Dear colleague,

Two coupled semiconductor quantum dots with one orbital each have sixteen many-electron states, few enough to write their grand potential in closed form. I will expand that closed form to second order and show you that it reproduces the Matsubara formula term by term. This includes the anomalous terms, those whose energy denominator vanishes.

### The general statement

Take a finite set of orthonormal spin orbitals $p,q,r,s$ in equilibrium with a reservoir at temperature $T$ and chemical potential $\mu$, and put $\beta=1/k_BT$. With $\langle pq\Vert rs\rangle=\langle pq\vert rs\rangle-\langle pq\vert sr\rangle$, the Hamiltonian is

$$H=\sum_{pq}h_{pq}\,c_p^\dagger c_q+\frac14\sum_{pqrs}\langle pq\Vert rs\rangle\,c_p^\dagger c_q^\dagger c_sc_r .$$

Choose a one-body reference potential $w_{pq}$ and use the orbitals that diagonalise $h+w$. They define $H_0=\sum_p\varepsilon_pc_p^\dagger c_p$, the perturbation $V=H-H_0$ and the occupations $f_p=1/(e^{\beta(\varepsilon_p-\mu)}+1)$. With $N$ the electron number, the orders of the grand potential are defined by

$$\Omega(\lambda)=-\frac1\beta\ln\mathrm{Tr}\,e^{-\beta(H_0+\lambda V-\mu N)}=\Omega_0+\lambda\Omega_1+\lambda^2\Omega_2+\dots$$

Here $T$, $\mu$ and $w$ stay fixed as $\lambda$ varies, and $\lambda=1$ is the physical system. The Dyson expansion in imaginary time gives $\Omega_1=\langle V\rangle$ and

$$\Omega_2=-\frac1\beta\int_0^\beta d\tau\int_0^\tau d\tau'\,\langle\delta V(\tau)\,\delta V(\tau')\rangle ,\qquad \delta V=V-\langle V\rangle ,$$

where the averages and the time evolution are those of $H_0-\mu N$.

By the thermal Wick theorem the two vertices are joined by four lines or by two. In the second case the remaining pair of operators at each interaction vertex is contracted with itself, and it combines with the reference potential into

$$F_{pq}=\sum_r\langle pr\Vert qr\rangle f_r-w_{pq}.$$

This is the thermal Hartree–Fock potential minus the reference potential.

Each contraction describes a process with a weight $W$, a squared matrix element times occupation factors, and an energy difference $D$, initial minus final. Its time dependence is $e^{D(\tau-\tau')}$, so it contributes $W I(D)$ with

$$I(D)=\frac1D-\frac{e^{\beta D}-1}{\beta D^2},\qquad I(0)=-\frac\beta2 .$$

Since $(1-f_p)/f_p=e^{\beta(\varepsilon_p-\mu)}$, the reverse process has the weight $We^{\beta D}$ and the difference $-D$. For $D\neq0$ the second parts of $I$ therefore cancel between a process and its reverse, which leaves

$$\Omega_2=\frac14\sum_{pqrs}\frac{\lvert\langle pq\Vert rs\rangle\rvert^2f_pf_q(1-f_r)(1-f_s)}{\varepsilon_p+\varepsilon_q-\varepsilon_r-\varepsilon_s}+\sum_{pq}\frac{\lvert F_{pq}\rvert^2f_p(1-f_q)}{\varepsilon_p-\varepsilon_q},\tag{1}$$

with $1/D$ replaced by $-\beta/2$ wherever $D=0$. A process and its reverse together give $W(1-e^{\beta D})/D$, which tends to $-\beta W$ as $D\to0$. The replacement thus keeps $\Omega_2$ continuous when two levels cross.

### The model

With a single spin-degenerate orbital every denominator in (1) vanishes, so two orbitals are the fewest that give both regular and anomalous terms. I take two identical dots with hopping $t>0$ and a repulsion $U$ between two electrons on the same dot:

$$H=-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{i=1,2}n_{i\uparrow}n_{i\downarrow}.$$

The model has no repulsion between the dots, and its lead fixes $\mu$ and $T$ without broadening the levels. The reference potential is a uniform shift $w$, so that $V=U\sum_in_{i\uparrow}n_{i\downarrow}-wN$. The bonding and antibonding orbitals $b$ and $a$ are the even and odd combinations of the dot orbitals, with $\varepsilon_b=w-t$ and $\varepsilon_a=w+t$.

Introduce

$$z=e^{\beta(\mu-w)},\qquad C=\cosh\beta t,\qquad Q=(1+ze^{\beta t})(1+ze^{-\beta t})=1+2Cz+z^2 .$$

The occupations are $f_b=ze^{\beta t}/(1+ze^{\beta t})$ and $f_a=ze^{-\beta t}/(1+ze^{-\beta t})$. I write $\nu=(f_b+f_a)/2$ for the occupation per dot and spin, $v_p=f_p(1-f_p)$ for the variance of one occupation number, and $v=v_b+v_a$. Using $z\,\partial_zf_p=v_p$, one finds

$$\nu=\frac{z(C+z)}{Q},\qquad \frac v2=z\,\partial_z\nu=\frac{z(C+2z)}{Q}-2\nu^2,\qquad v_bv_a=\frac{z^2}{Q^2}.\tag{2}$$

The two lowest orders are $\Omega_0=-(2/\beta)\ln Q$ and $\Omega_1=2U\nu^2-4w\nu$.

### What the formula gives

The interaction acts between opposite spins. Its element $\langle p{\uparrow}\,q{\downarrow}\vert r{\uparrow}\,s{\downarrow}\rangle$ equals $U/2$ when an even number of the four labels are $a$, and zero otherwise. Each such element occurs four times in the first sum of (1), which cancels the factor $1/4$. Eight processes remain, each with the squared element $U^2/4$:

| $pq\to rs$ | $D$ | Occupation factor of each |
|---|---|---|
| $bb\to aa$ | $-4t$ | $f_b^2(1-f_a)^2$ |
| $aa\to bb$ | $+4t$ | $f_a^2(1-f_b)^2$ |
| $bb\to bb$ | $0$ | $v_b^2$ |
| $aa\to aa$ | $0$ | $v_a^2$ |
| $ba\to ba$, $ab\to ab$ | $0$ | $v_bv_a$ |
| $ba\to ab$, $ab\to ba$ | $0$ | $v_bv_a$ |

The first two rows give the regular term

$$\Omega_2^{\rm reg}=-\frac{U^2}{16t}\left[f_b^2(1-f_a)^2-f_a^2(1-f_b)^2\right].\tag{3}$$

The other rows give the two-body anomalous term

$$\Omega_2^{U}=-\frac{\beta U^2}{8}\left(v_b^2+v_a^2+4v_bv_a\right).\tag{4}$$

The last row supplies half of $4v_bv_a$, so you must apply the replacement to transitions between different degenerate states as well as to diagonal elements.

The same matrix elements make $F_{pq}$ diagonal, with the value $F=U\nu-w$ for all four spin orbitals. The second sum of (1) is then the one-body anomalous term

$$\Omega_2^{F}=-\beta F^2v.\tag{5}$$

A self-consistent reference, $w=U\nu$, removes (5). It does not remove (4), which is negative at every finite temperature for $U\ne0$.

### What the spectrum gives

Now diagonalise $H_0+\lambda V$, which is the hopping, plus a repulsion $\lambda U$, plus the constant $(1-\lambda)wN$ in each sector of fixed $N$. One electron has the hopping energies $\mp t$. Three electrons amount to one hole with the same hopping energies and one doubly occupied dot.

For two electrons, the three triplet states neither hop nor feel the repulsion. The odd combination of the two doubly occupied configurations is an eigenstate with energy $\lambda U$. The even combination couples with the element $-2t$ to the singlet that has one electron on each dot. This $2\times2$ block has the eigenvalues $\lambda U/2\mp R$, where $R=\sqrt{4t^2+\lambda^2U^2/4}$.

In the following list, $d$ is the slope of the listed energy with respect to $\lambda U$ at $\lambda=0$.

| $N$ | Energy minus $(1-\lambda)wN$ | States | $d$ |
|---|---|---|---|
| 0 | $0$ | 1 | 0 |
| 1 | $\mp t$ | 2 each | 0 |
| 2, triplet | $0$ | 3 | 0 |
| 2, odd singlet | $\lambda U$ | 1 | 1 |
| 2, even singlets | $\lambda U/2\mp R$ | 1 each | 1/2 |
| 3 | $\lambda U\mp t$ | 2 each | 1 |
| 4 | $2\lambda U$ | 1 | 2 |

With $y=ze^{\beta\lambda w}$ and $g=e^{-\beta\lambda U}$, the sum over the sixteen states gives

$$\Omega(\lambda)=-\frac1\beta\ln\left[1+4Cy+y^2\left(3+g+2\sqrt g\,\cosh\beta R\right)+4Cgy^3+g^2y^4\right].\tag{6}$$

At $\lambda=0$ the bracket is $Q^2$, which returns $\Omega_0$.

To expand (6), write each level as $E_0+\lambda E_1+\lambda^2E_2+\dots$ and expand the logarithm of the sum of Boltzmann factors. This gives $\Omega_1=\langle E_1\rangle$ and

$$\Omega_2=\langle E_2\rangle-\frac\beta2\,\mathrm{Var}(E_1),$$

where mean and variance are taken over the sixteen states with their probabilities at $\lambda=0$.

**The mean second-order shift.** Since $R=2t+\lambda^2U^2/(16t)+\dots$, the two even singlets have $E_2=\mp U^2/(16t)$, and all other levels are linear in $\lambda$. The probabilities of these two singlets are $z^2e^{\pm2\beta t}/Q^2$, so

$$\langle E_2\rangle=-\frac{U^2z^2\sinh2\beta t}{8tQ^2}.$$

Because $f_b(1-f_a)=ze^{\beta t}/Q$ and $f_a(1-f_b)=ze^{-\beta t}/Q$, this equals the regular term (3).

**The variance of the first-order shifts.** The list gives $E_1=Ud-wN$. Summing over it and using (2),

$$\langle d\rangle=\frac{z^2(1+\cosh2\beta t)+4Cz^3+2z^4}{Q^2}=2\nu^2,$$

$$\langle d^2\rangle=\frac{z^2\left(1+\tfrac12\cosh2\beta t\right)+4Cz^3+4z^4}{Q^2}=\left(2\nu^2+\frac v2\right)^2+\frac{v_bv_a}{2}.$$

With $\langle N\rangle=4\nu$, the first line confirms $\Omega_1$. Each Boltzmann factor is proportional to $z^N$, so $z\,\partial_z$ applied to a mean gives the covariance with $N$:

$$\mathrm{Var}(N)=2v,\qquad \mathrm{Cov}(d,N)=2\nu v=\nu\,\mathrm{Var}(N).$$

Hence $d-\nu N$ is uncorrelated with $N$, and its variance is

$$\mathrm{Var}(d-\nu N)=\langle d^2\rangle-4\nu^4-2\nu^2v=\frac{v^2}{4}+\frac{v_bv_a}{2}.$$

The shift splits as $E_1=U(d-\nu N)+FN$, and the variances of the two uncorrelated parts add:

$$-\frac\beta2\,\mathrm{Var}(E_1)=-\frac{\beta U^2}{8}\left(v_b^2+v_a^2+4v_bv_a\right)-\beta F^2v.$$

This is the sum of (4) and (5). Formula (1) and the closed form (6) therefore agree at second order for all $t>0$, $U$, $w$, $\mu$ and $T>0$. The anomalous terms measure the thermal spread of the first-order level shifts: (5) is the part that follows the fluctuating electron number, and (4) is the part uncorrelated with it.

### Detuning the dots

To test the second sum of (1) at a nonzero denominator, add $\Delta(n_1-n_2)$ to $H$ and leave $H_0$ unchanged, where $n_i$ counts the electrons on dot $i$. Then $F_{ba}=F_{ab}=\Delta$ for each spin, and (1) acquires the regular one-body term

$$\Omega_2^{\Delta}=2\Delta^2\,\frac{f_b(1-f_a)-f_a(1-f_b)}{-2t}=-\frac{\Delta^2}{t}(f_b-f_a).\tag{7}$$

Exchanging the dots reverses $\Delta$ and leaves the rest of the Hamiltonian unchanged. Second order thus contains no cross term between the detuning and the rest of $V$, and we may treat the detuning alone. It moves the orbital energies to $w\mp\sqrt{t^2+\lambda^2\Delta^2}$, with second-order shifts $\mp\Delta^2/(2t)$. Weighting these with $f_b$ and $f_a$ and summing over spin gives (7) again.

### Numbers

I assume the model parameters $t$ = 1 meV and $U$ = 1 meV, so the numbers below belong to the model and to no particular device. I set $\Delta=0$ and choose $w=U/2$, the Hartree–Fock potential of the doubly filled bonding orbital at zero temperature. The chemical potential is either 0 meV, between the two reference levels, or -0.5 meV, on the bonding level.

The quantity that $\Omega_2$ approximates is $\Omega_{\rm rest}=\Omega(1)-\Omega_0-\Omega_1$, with $\Omega(1)$ from (6). All energies in the table are in meV.

| $\mu$ | $T$ (K) | $\Omega_2^{\rm reg}$ | $\Omega_2^{U}$ | $\Omega_2^{F}$ | $\Omega_2$ | $\Omega_{\rm rest}$ |
|---|---|---|---|---|---|---|
| 0 | 2 | -0.05614 | -0.00179 | -0.00019 | -0.05813 | -0.05728 |
| 0 | 10 | -0.01842 | -0.02697 | -0.00455 | -0.04993 | -0.04981 |
| 0 | 50 | -0.00363 | -0.01052 | -0.00009 | -0.01425 | -0.01424 |
| -0.5 | 2 | -0.01562 | -0.04534 | -0.09066 | -0.15162 | -0.10123 |
| -0.5 | 10 | -0.01283 | -0.02184 | -0.01621 | -0.05088 | -0.05103 |

In the second row the anomalous terms make up 63 percent of $\Omega_2$, and with them $\Omega_2$ matches $\Omega_{\rm rest}$ to better than one percent.

On cooling with $\mu$ strictly between the levels, $v_p\le e^{-\beta\lvert\varepsilon_p-\mu\rvert}$ drives both anomalous terms to zero. Then $\Omega_2$ tends to $-U^2/(16t)$, the second-order shift of the lower even singlet.

With $\mu$ on the bonding level, $f_b=1/2$ at every temperature while $f_a\to0$, so that

$$\Omega_2^U+\Omega_2^F\simeq-\beta\left[\frac{U^2}{128}+\frac14\left(\frac U4-w\right)^2\right]\qquad(T\to0).$$

This diverges, whereas $\Omega_0$ and $\Omega_1$ stay finite and $\Omega(1)$ tends to the lowest eigenvalue of $H-\mu N$. Truncation at second order therefore fails at low temperature for this $\mu$. In the fourth row $\Omega_2$ is already 1.50 times $\Omega_{\rm rest}$.

The figure compares $\Omega_2$ with the exact $\Omega_{\rm rest}$ as a function of temperature for both chemical potentials, at $t$ = 1 meV, $U$ = 1 meV and $w=U/2$. With $\mu$ = 0 meV, between the levels, $\Omega_2$ follows $\Omega_{\rm rest}$ over the whole range, while the regular term alone comes close only at the lowest temperatures. With $\mu$ = -0.5 meV, on the bonding level, the agreement holds at high temperature, but on cooling the anomalous terms grow as $1/T$ and carry $\Omega_2$ away from the finite $\Omega_{\rm rest}$.

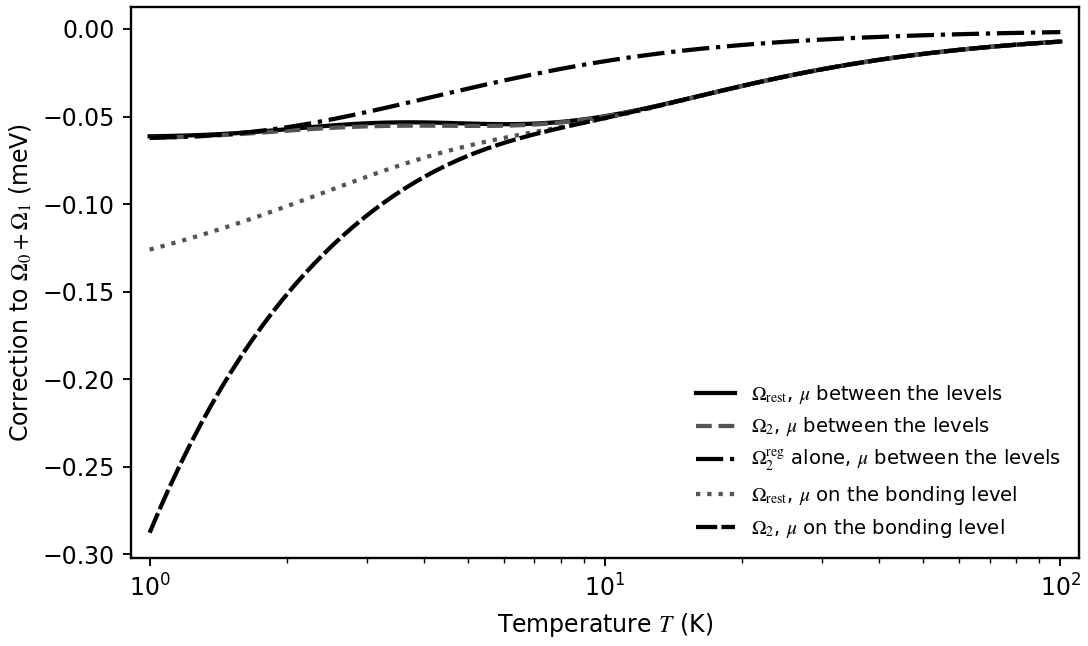

### The charge you would measure

The mean electron number is $-\partial\Omega/\partial\mu$ at fixed $w$ and $T$. Zeroth and first order give $4\nu-2\beta Fv$, which is 1.66756 for the second row of the table, while (6) gives 1.66569. The regular term adds $\beta(4\nu-2)\,\Omega_2^{\rm reg}$ = 0.00896, which moves the charge away from the closed-form value. The derivatives of (4) and (5) together add -0.01061 and bring the total to 1.66590. If you left out the anomalous terms at this point, your second-order correction to the charge would have the wrong sign.

With best regards